Dear colleague,

You asked how long a dry film of borophosphosilicate glass (BPSG), polished after a densifying anneal, takes to build up its hydrated layer. **My first attempt below is wrong**: it takes $D/V$, the diffusivity of water divided by the removal rate, for a relaxation time, although it is a length. The mended derivation gives the time scale $4D/V^2$.

## The model

Let $C$ be the concentration of water in the glass and $z$ the depth below the original surface. I use these premises:

- Water obeys Fick's law with a constant diffusivity $D$, without trapping or swelling.
- From $t=0$, polishing removes glass at a constant rate $V$, independent of $C$.
- The slurry holds the exposed surface at a constant concentration $C_s$.
- The annealed film is free of water at $t=0$ and is treated as semi-infinite.

The depth below the receding surface is $x=z-Vt$. The time derivative at fixed $z$ equals $\partial_t-V\partial_x$ in the moving frame, so Fick's law becomes

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}+V\frac{\partial C}{\partial x},\tag{1}$$

with $C(0,t)=C_s$, $C(x,0)=0$ for $x>0$, and $C\to0$ as $x\to\infty$. I measure the progress of hydration by the water stored per unit area, $M(t)=\int_0^\infty C\,dx$.

A model film stands for your annealed BPSG, with the assumed values $D=$ 2 × 10⁻¹³ cm²/s and $V=$ 2 nm/s. All numbers below belong to this model.

## The wrong attempt

Setting the time derivative in (1) to zero and applying the boundary conditions gives the steady state,

$$C_\infty(x)=C_s\,e^{-Vx/D},\qquad M_\infty=C_s\frac{D}{V}.\tag{2}$$

The faulty argument now runs: the exponential in (2) has the decay constant $D/V$, so the layer relaxes with the time constant

$$t_w=\frac{D}{V}\qquad\text{(wrong)},\tag{3}$$

and fills according to

$$\frac{M}{M_\infty}=1-e^{-t/t_w}\qquad\text{(wrong)}.\tag{4}$$

In centimetres and seconds the quotient (3) has the numerical value 1.00 × 10⁻⁶, which the attempt reads as seconds. Its **wrong answer** is that the layer forms in about 1.00 × 10⁻⁶ s, so that a polish lasting 1 s already has its steady store of water.

## The symptom

Repeat the same arithmetic for the same film in other units, each time reading the quotient in the time unit of the system chosen.

| Units | Value of $D$ | Value of $V$ | Quotient | Supposed time (s) |
|---|---|---|---|---|
| cm, s | 2 × 10⁻¹³ | 2.00 × 10⁻⁷ | 1.00 × 10⁻⁶ | 1.00 × 10⁻⁶ |
| nm, s | 20 | 2 | 10 | 10 |
| nm, min | 1200 | 120 | 10 | 600 |

The predicted duration depends on the units in your notebook. The quotient changes with the unit of length and ignores the unit of time, which is how a length behaves.

A second check needs no numbers. Multiply both $D$ and $V$ by a factor $\lambda$. The right side of (1) is multiplied by $\lambda$, so the new solution is $C(x,\lambda t)$, and the time to reach any given stage is divided by $\lambda$. An anneal that halved both $D$ and $V$ would therefore double the build-up time, whereas (3) predicts no change.

## The faulty line

Equations (1) and (2) are sound, and the fault enters at (3). The exponent in (2) is $-x/\ell$, where

$$\ell=\frac{D}{V}$$

is the depth over which the steady concentration falls by a factor $e$. I mistook a decay in space for a decay in time.

Since $D$ has the dimension length²/time and $V$ has length/time, a product $D^aV^b$ is a time if $2a+b=0$ and $-a-b=1$. This gives $a=1$ and $b=-2$. The time scale must thus be a multiple of $D/V^2$, which equals both the diffusion time $\ell^2/D$ and the time $\ell/V$ needed to polish through one layer depth. Equation (4) must go too, because it contains $t_w$ and its single exponential was never derived from (1).

## The mended derivation

Remove the first spatial derivative from (1) by writing

$$C=e^{-Vx/2D}\,e^{-t/\tau}\,w(x,t).$$

Substitution gives

$$\frac{\partial w}{\partial t}=D\frac{\partial^2w}{\partial x^2}+\left(\frac1\tau-\frac{V^2}{4D}\right)w,$$

which is the plain diffusion equation if we choose

$$\boxed{\tau=\frac{4D}{V^2}}\tag{5}$$

The conditions become $w(x,0)=0$ and $w(0,t)=C_se^{t/\tau}$. The response of the diffusion equation to a unit step at the surface is $\operatorname{erfc}(x/2\sqrt{Dt})$, whose time derivative is

$$K(x,t)=\frac{x}{2\sqrt{\pi Dt^3}}\,e^{-x^2/4Dt}.$$

For $x>0$ this kernel is positive, and its integral over all positive times is 1. The problem is linear with constant coefficients, so Duhamel's theorem gives $w=C_s\int_0^t e^{(t-t')/\tau}K(x,t')\,dt'$, and hence

$$\frac{C}{C_s}=e^{-Vx/2D}\int_0^t e^{-t'/\tau}K(x,t')\,dt'.\tag{6}$$

To do the integral, define $a_\pm=(x\pm Vt)/(2\sqrt{Dt})$. These obey $a_+^2-a_-^2=Vx/D$ and $a_++a_-=x/\sqrt{Dt}$, so

$$\frac12\frac{\partial}{\partial t}\left[\operatorname{erfc}a_++e^{-Vx/D}\operatorname{erfc}a_-\right]=\frac{x\,e^{-a_+^2}}{2\sqrt{\pi Dt^3}}=e^{-Vx/2D}e^{-t/\tau}K.$$

The bracket vanishes as $t\to0$ for $x>0$. Therefore

$$\boxed{\frac{C}{C_s}=\frac12\left[\operatorname{erfc}\frac{x+Vt}{2\sqrt{Dt}}+e^{-Vx/D}\operatorname{erfc}\frac{x-Vt}{2\sqrt{Dt}}\right]}\tag{7}$$

At $x=0$ the two complementary error functions add to 2, as the surface condition requires. As $t\to\infty$ the first tends to 0 and the second to 2, which recovers (2).

The shortfall from the steady profile is the part of the integral in (6) from $t$ to infinity. There $e^{-t'/\tau}\le e^{-t/\tau}$, and the integral of $K$ is at most 1, so

$$0\le C_\infty-C\le C_s\,e^{-Vx/2D}\,e^{-t/\tau}.$$

The shortfall at every depth thus lies under a bound that decays with the time constant $\tau$. This time passes both checks: it is independent of the units, and it becomes $\tau/\lambda$ when $D$ and $V$ are multiplied by $\lambda$.

To replace (4), integrate (1) over $x$ and take the surface gradient from (7). With $\theta=t/\tau$,

$$\frac{dM}{dt}=-D\left.\frac{\partial C}{\partial x}\right|_{x=0}-VC_s=C_s\left[\sqrt{\frac{D}{\pi t}}\,e^{-\theta}-\frac V2\operatorname{erfc}\sqrt\theta\right].$$

The middle expression is the diffusive uptake minus the water carried off with the removed glass. The filled fraction $f=M/M_\infty$ then obeys $df/d\theta=2\left[e^{-\theta}/\sqrt{\pi\theta}-\operatorname{erfc}\sqrt\theta\right]$ with $f(0)=0$, whose solution is

$$f=1-(1+2\theta)\operatorname{erfc}\sqrt\theta+2\sqrt{\frac\theta\pi}\,e^{-\theta}.\tag{8}$$

For small $\theta$ this starts as $4\sqrt{\theta/\pi}$, whereas (4) starts linearly in time. Putting $\tau$ in place of $t_w$ in (4) would therefore still give the wrong curve.

## The size of the error

For the model of your annealed film, the steady depth is $\ell=$ 10 nm and the time scale is $\tau=$ 20 s. Solving (8) shows that the layer holds 95% of its steady store at $\theta=$ 1.07, that is, after 21.5 s.

Reading $D/V$ as a time amounts to dividing it by a hidden speed $u$, equal to one length unit per time unit. The two times therefore stand in the ratio

$$\frac{\tau}{t_w}=\frac{4D/V^2}{D/(Vu)}=\frac{4u}{V}.$$

In centimetres and seconds, the wrong time is too short by a factor of 2.00 × 10⁷. In nanometres and seconds it is too short by a factor of 2, and in nanometres and minutes it is too long by a factor of 30. Any agreement is an accident of having chosen $u$ near $V/4$.

Compared with the correct filled fraction (8), the wrong law (4) gives three different curves against polish time for the same film, one for each choice of units, with $D=$ 2 × 10⁻¹³ cm²/s and $V=$ 2 nm/s throughout. In centimetres and seconds the layer is already full at the earliest time plotted, while in nanometres and minutes it has barely begun to fill at $\tau=$ 20 s, when (8) is near saturation. Even in nanometres and seconds, where the time scale is roughly right, (4) falls well short at early times, because it starts as $t$ and (8) as $\sqrt t$.

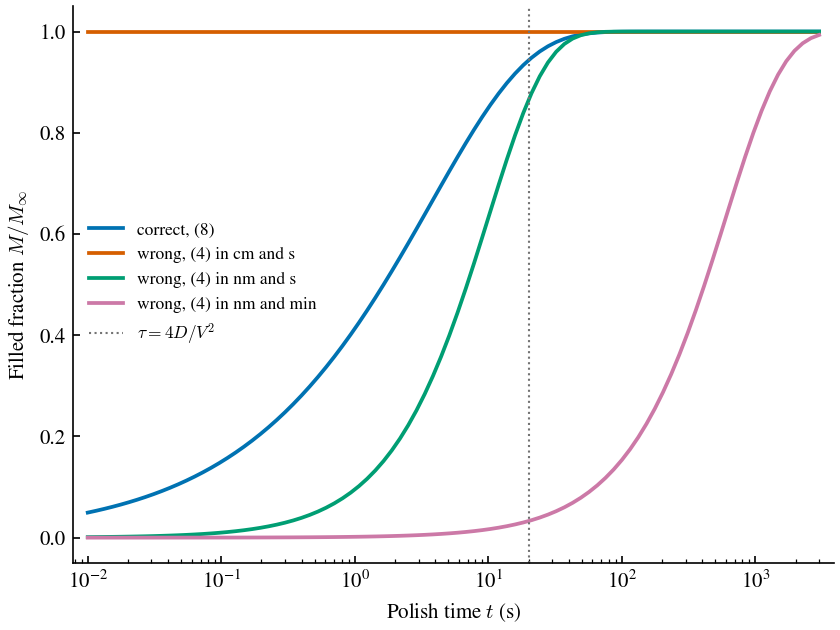

The table compares the stored water from (8) with that from the original attempt in centimetres and seconds.

| Polish time (s) | Wrong fraction, (4) | Correct fraction, (8) | Overestimate of $M$ (%) |
|---|---|---|---|
| 1 | 1.000 | 0.413 | 142 |
| 5 | 1.000 | 0.720 | 38.9 |
| 20 | 1.000 | 0.943 | 6.02 |
| 60 | 1.000 | 0.997 | 0.284 |

After 60 s the two predictions differ by less than one percent, while after 1 s they differ by more than a factor of two. To tell them apart, you should therefore sample at times shorter than $\tau$. During the time $\tau$ the polish removes a thickness $V\tau=4\ell$, here 40 nm, so if you know the steady hydration depth and the removal rate, the build-up time you want is $4\ell/V$.